# How large is the error of the quasi-steady parabolic rate in high-pressure steam oxidation?

**Question**

My one-dimensional process simulator grows oxide on silicon in steam at 20 atm and 900 °C. At each time step it solves the steady equation $D\,\partial^2 C/\partial x^2=0$ for the dissolved oxidant and moves the oxide–silicon interface with the resulting flux. With a surface concentration $C_0$, zero concentration at the interface and $N$ oxidant molecules consumed per unit volume of oxide, this gives

$$X^2=\frac{2DC_0}{N}\,t .$$

The concentration field is not steady, because the oxide thickens while the oxidant crosses it. Raising the pressure raises $C_0$, so more oxidant is stored in the film. Does the missing $\partial C/\partial t$ destroy the parabolic law, or does it change the rate constant? What are the sign and size of the error, and can I bound it instead of estimating it?

**Answer**

The law stays parabolic and the rate constant falls. With $\varepsilon=C_0/N$,

$$\frac{X^2}{t}=2D\varepsilon\left(1-\frac{\varepsilon}{3}+O(\varepsilon^2)\right),$$

and the quasi-steady rate constant is too large by a fraction that lies strictly between $0$ and $\varepsilon/3$, for every $\varepsilon>0$. The expansion comes from a similarity solution. The bound needs a separate argument, since a truncated series does not supply one.

## 1. Premises and conventions

- The film is planar and starts with zero thickness at $t=0$. Its thickness is $X(t)$.
- The coordinate $x$ is fixed to the oxide. The gas surface is at $x=0$ and the interface with silicon at $x=X(t)$. New oxide forms at the interface, and the oxide already present moves as a rigid body. In this frame the oxidant flux is therefore purely diffusive, $J=-D\,\partial C/\partial x$.
- $D$, $C_0$ and $N$ are constant. $C$ counts dissolved, unreacted molecules; $N$ counts molecules incorporated by reaction per unit volume of oxide.
- Growth is diffusion-limited: gas transport and surface uptake hold $C(0,t)=C_0$, and the interface reaction holds $C(X,t)=0$.
- Errors of the grid and of the time step are set to zero. What remains is the effect of dropping $\partial C/\partial t$.

Inside the oxide, conservation of dissolved oxidant gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad 0<x<X(t). \tag{1}$$

In a time $dt$ the interface advances by $dX$. Per unit area, the molecules arriving there number $J(X,t)\,dt$. They supply the reacted content $N\,dX$ of the new layer and its dissolved content $C(X,t)\,dX$. The latter vanishes because $C(X,t)=0$. Hence

$$N\frac{dX}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=X}. \tag{2}$$

## 2. The quasi-steady rate

Without the left side of (1), the concentration is linear in $x$. The two boundary values fix it:

$$C_{\rm qs}=C_0\left(1-\frac{x}{X}\right),\qquad J_{\rm qs}=\frac{DC_0}{X}.$$

Equation (2) becomes $N X\,dX/dt=DC_0$. Integration from $X(0)=0$ gives

$$X_{\rm qs}^2=B_0t,\qquad B_0=2D\varepsilon. \tag{3}$$

This is the law in your simulator.

## 3. The solution with the time derivative kept

Seek a solution of the form

$$C=C_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}C_0f'(\eta),\qquad
\frac{\partial^2C}{\partial x^2}=\frac{C_0}{4Dt}f''(\eta).$$

Equation (1) reduces to $f''+2\eta f'=0$, so $f'$ is a constant times $e^{-\eta^2}$. With $f(0)=1$,

$$f(\eta)=1-A\,\mathrm{erf}(\eta).$$

At the interface $f$ must vanish at all times. This requires $A>0$, and then $f$ is strictly decreasing and has a single zero. The interface therefore sits at a fixed value $\eta=q$:

$$X=2q\sqrt{Dt},\qquad
C=C_0\left[1-\frac{\mathrm{erf}(\eta)}{\mathrm{erf}(q)}\right]. \tag{4}$$

The flux balance (2) determines $q$. Its two sides are

$$N\frac{dX}{dt}=Nq\sqrt{\frac{D}{t}},\qquad
-D\left.\frac{\partial C}{\partial x}\right|_{X}
=\frac{C_0}{\sqrt\pi}\sqrt{\frac{D}{t}}\;\frac{e^{-q^2}}{\mathrm{erf}(q)} .$$

The factor $\sqrt{D/t}$ cancels, which confirms that a constant $q$ satisfies (2) at every time. The remaining condition is

$$\sqrt\pi\,q\,e^{q^2}\mathrm{erf}(q)=\varepsilon. \tag{5}$$

For $q>0$ the left side is a product of positive, increasing functions. It rises continuously from zero to infinity, so each $\varepsilon>0$ has one positive root $q$.

By (4), $X^2=Bt$ with $B=4q^2D$. Define $s=2q^2$, so that

$$B=2Ds,\qquad \frac{B}{B_0}=\frac{s}{\varepsilon}. \tag{6}$$

The number $s$ has a direct meaning. Differentiating $X^2=Bt$ gives $X\,dX/dt=B/2=Ds$, and therefore

$$s=\frac{X^2/D}{X/(dX/dt)} .$$

It is the diffusion time across the film divided by the time in which the interface, at its present speed, would travel one film thickness. This ratio does not change during growth, which is why the missing time derivative alters the rate constant and leaves the parabolic form intact.

## 4. Expansion of the rate constant

Let

$$G(q)=\frac{\sqrt\pi}{2}e^{q^2}\mathrm{erf}(q).$$

Differentiation gives $G'=1+2qG$, with $G(0)=0$. Insert the odd series $G=\sum_{n\ge0}a_nq^{2n+1}$ and compare powers:

$$a_0=1,\qquad (2n+1)a_n=2a_{n-1}\quad(n\ge1).$$

Thus $a_n=2^n/(2n+1)!!$, where $(2n+1)!!=1\cdot3\cdot5\cdots(2n+1)$. The ratio $a_n/a_{n-1}=2/(2n+1)$ tends to zero, so the series converges for every $q$. A linear first-order equation with a given initial value has one solution, so the series equals $G$.

Equation (5) reads $\varepsilon=2qG(q)$. Since $2q^2=s$,

$$\varepsilon=\sum_{n=0}^{\infty}\frac{s^{n+1}}{(2n+1)!!}
=s+\frac{s^2}{3}+\frac{s^3}{15}+\cdots . \tag{7}$$

The derivative $d\varepsilon/ds$ equals 1 at $s=0$. The inverse function theorem for analytic functions therefore permits

$$s=\varepsilon+b_2\varepsilon^2+b_3\varepsilon^3+O(\varepsilon^4)$$

near $\varepsilon=0$. Substitution into (7) gives, at second and third order,

$$b_2+\frac13=0,\qquad b_3+\frac{2b_2}{3}+\frac1{15}=0.$$

Hence $b_2=-1/3$ and $b_3=2/9-1/15=7/45$. With (6),

$$\boxed{\frac{X^2}{t}=2D\varepsilon\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}+O(\varepsilon^3)\right)} \tag{8}$$

## 5. A bound that holds for every $\varepsilon$

The first moment of the stored oxidant turns the correction into a bound. Define

$$M(t)=\int_0^{X(t)}x\,C(x,t)\,dx .$$

Leibniz's rule produces a boundary term $X\,C(X,t)\,dX/dt$, which is zero. Using (1) and integrating by parts,

$$\frac{dM}{dt}=D\int_0^Xx\frac{\partial^2C}{\partial x^2}\,dx
=DX\left.\frac{\partial C}{\partial x}\right|_X-D\bigl[C(X,t)-C(0,t)\bigr].$$

The first term equals $-NX\,dX/dt$ by (2), and the second equals $DC_0$. Therefore

$$\frac{d}{dt}\left(\frac{NX^2}{2}+M\right)=DC_0 .$$

At the start $X\to0$. Since $0\le C\le C_0$, the moment obeys $0\le M\le C_0X^2/2$ and also tends to zero. Integration gives

$$\frac{NX^2}{2}+M=DC_0t. \tag{9}$$

The quasi-steady law is (9) without $M$. The error thus comes from the dissolved oxidant, weighted by its depth.

Two inequalities for the profile (4) now suffice.

1. Inside the film $C>0$, so $M>0$.
2. The error function is strictly concave for positive argument and vanishes at zero. Hence $\mathrm{erf}(\eta)/\mathrm{erf}(q)>\eta/q=x/X$ for $0<\eta<q$, and the concentration lies below the straight line:

$$C<C_0\left(1-\frac{x}{X}\right).$$

The second inequality bounds the moment:

$$M<C_0\int_0^Xx\left(1-\frac{x}{X}\right)dx=\frac{C_0X^2}{6}. \tag{10}$$

Multiply (9) by $2/N$ and insert both inequalities:

$$X^2<2D\varepsilon t<X^2\left(1+\frac{\varepsilon}{3}\right).$$

Division by $X^2=Bt$ yields

$$\boxed{0<\frac{B_0}{B}-1<\frac{\varepsilon}{3}} \tag{11}$$

No small-$\varepsilon$ assumption entered. The reference in (11) is the rate constant $B$ of the time-dependent problem.

The series also supplies a positive lower bound. All terms of (7) are positive, so dividing it by $s$ and keeping two terms gives $\varepsilon/s>1+s/3$. Together with (11),

$$\frac{s}{3}<\frac{B_0}{B}-1<\frac{\varepsilon}{3}. \tag{12}$$

For thickness at a fixed time, take the square root of $B_0/B$:

$$1<\frac{X_{\rm qs}}{X}=\sqrt{\frac{B_0}{B}}<\sqrt{1+\frac{\varepsilon}{3}}<1+\frac{\varepsilon}{6}. \tag{13}$$

The relative thickness error is therefore below $\varepsilon/6$. At a fixed target thickness, the required times are $X^2/B$ and $X^2/B_0$. The quasi-steady time is too short by the factor $B/B_0$.

The rate-constant excess $B_0/B-1$ stays between the two bounds of (12), which close around it at small $\varepsilon$ and spread apart as $\varepsilon$ grows. All three curves are plotted against $\varepsilon$, with $q$ and $s=2q^2$ taken from (5) at each point; no other parameter enters.

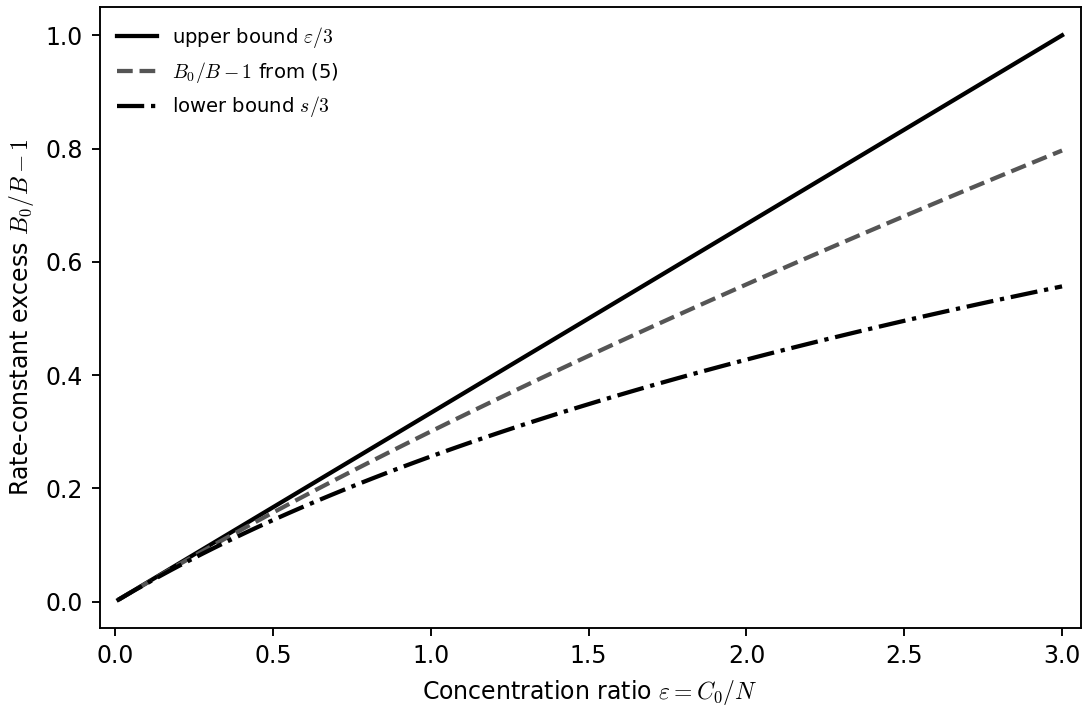

## 6. Where the flux changes

The quasi-steady flux $J_{\rm qs}=DC_0/X$ is the same at both faces. In solution (4) the two fluxes differ. The derivative of the error function gives

$$\frac{J(0,t)}{J(X,t)}=e^{q^2}=e^{s/2}.$$

At equal thickness, (2) and $X\,dX/dt=Ds$ give

$$\frac{J(X,t)}{DC_0/X}=\frac{N X\,dX/dt}{DC_0}=\frac{s}{\varepsilon}
=1-\frac{\varepsilon}{3}+O(\varepsilon^2).$$

Multiplication by $e^{s/2}=1+\varepsilon/2+O(\varepsilon^2)$ gives the flux entering from the gas:

$$\frac{J(0,t)}{DC_0/X}=1+\frac{\varepsilon}{6}+O(\varepsilon^2).$$

To first order, the entering flux is higher by the fraction $\varepsilon/6$ and the reacting flux is lower by $\varepsilon/3$. Their difference, $\varepsilon/2$ of the quasi-steady flux, fills the thickening film with dissolved oxidant. A direct count agrees: the linear profile stores $C_0X/2$ per unit area, and this store grows at the rate $(C_0/2)\,dX/dt$. To leading order that is $\varepsilon/2$ times the reacting flux $N\,dX/dt$.

## 7. A one-line correction for the simulator

Replace $M$ in (9) by its linear-profile value $C_0X^2/6$. The result is

$$X_{\rm c}^2=B_{\rm c}t,\qquad
B_{\rm c}=\frac{2DC_0}{N+C_0/3}=\frac{2D\varepsilon}{1+\varepsilon/3}. \tag{14}$$

Your planar solver produces this law if the interface velocity is computed as $J_{\rm qs}/(N+C_0/3)$ in place of $J_{\rm qs}/N$. From (8),

$$\frac{B}{B_{\rm c}}=\left(1+\frac{\varepsilon}{3}\right)\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}\right)+O(\varepsilon^3)
=1+\frac{2\varepsilon^2}{45}+O(\varepsilon^3).$$

The first-order error is gone. By (11), $B_{\rm c}<B<B_0$, so the corrected and uncorrected runs enclose the thickness of the time-dependent problem.

## 8. Numerical illustration: steam at 20 atm and 900 °C

Take a model oxide at this temperature. Its surface concentration follows Henry's law, $C_0=C_1p/(1\ \text{atm})$, with an assumed value $C_1=$ 3 × 10¹⁹ cm⁻³ at 1 atm. The assumed diffusivity is $D=$ 4 × 10⁻¹⁰ cm²/s, and the assumed density of SiO₂ formula units is $n=$ 2.2 × 10²² cm⁻³. The reaction

$$\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}$$

consumes two water molecules per formula unit, so $N=2n$. The hydrogen is taken to leave without affecting the transport of water. The oxidation time is 7200 s.

These inputs give $C_0=$ 6.00 × 10²⁰ cm⁻³, $N=$ 4.40 × 10²² cm⁻³ and $\varepsilon=$ 0.01364. The root of (5) is $q=$ 0.082386, hence $s=$ 0.013575.

| Quantity | Value |
|---|---|
| Quasi-steady thickness $X_{\rm qs}$ | 2802.6 nm |
| Thickness $X$ from (4) and (5) | 2796.3 nm |
| Thickness excess $X_{\rm qs}-X$ | 6.34 nm |
| Rate-constant excess $B_0/B-1$ | 0.4537 % |
| Lower bound $s/3$ | 0.4525 % |
| Upper bound $\varepsilon/3$ | 0.4545 % |
| Remaining deficit $X-X_{\rm c}$ with (14) | 0.011 nm |

For this model, the quasi-steady solver overestimates the parabolic rate constant by 0.454 %, within the bounds (12). Replacing $N$ by $N+C_0/3$ reduces the magnitude of the thickness error from 6.34 nm to 0.011 nm.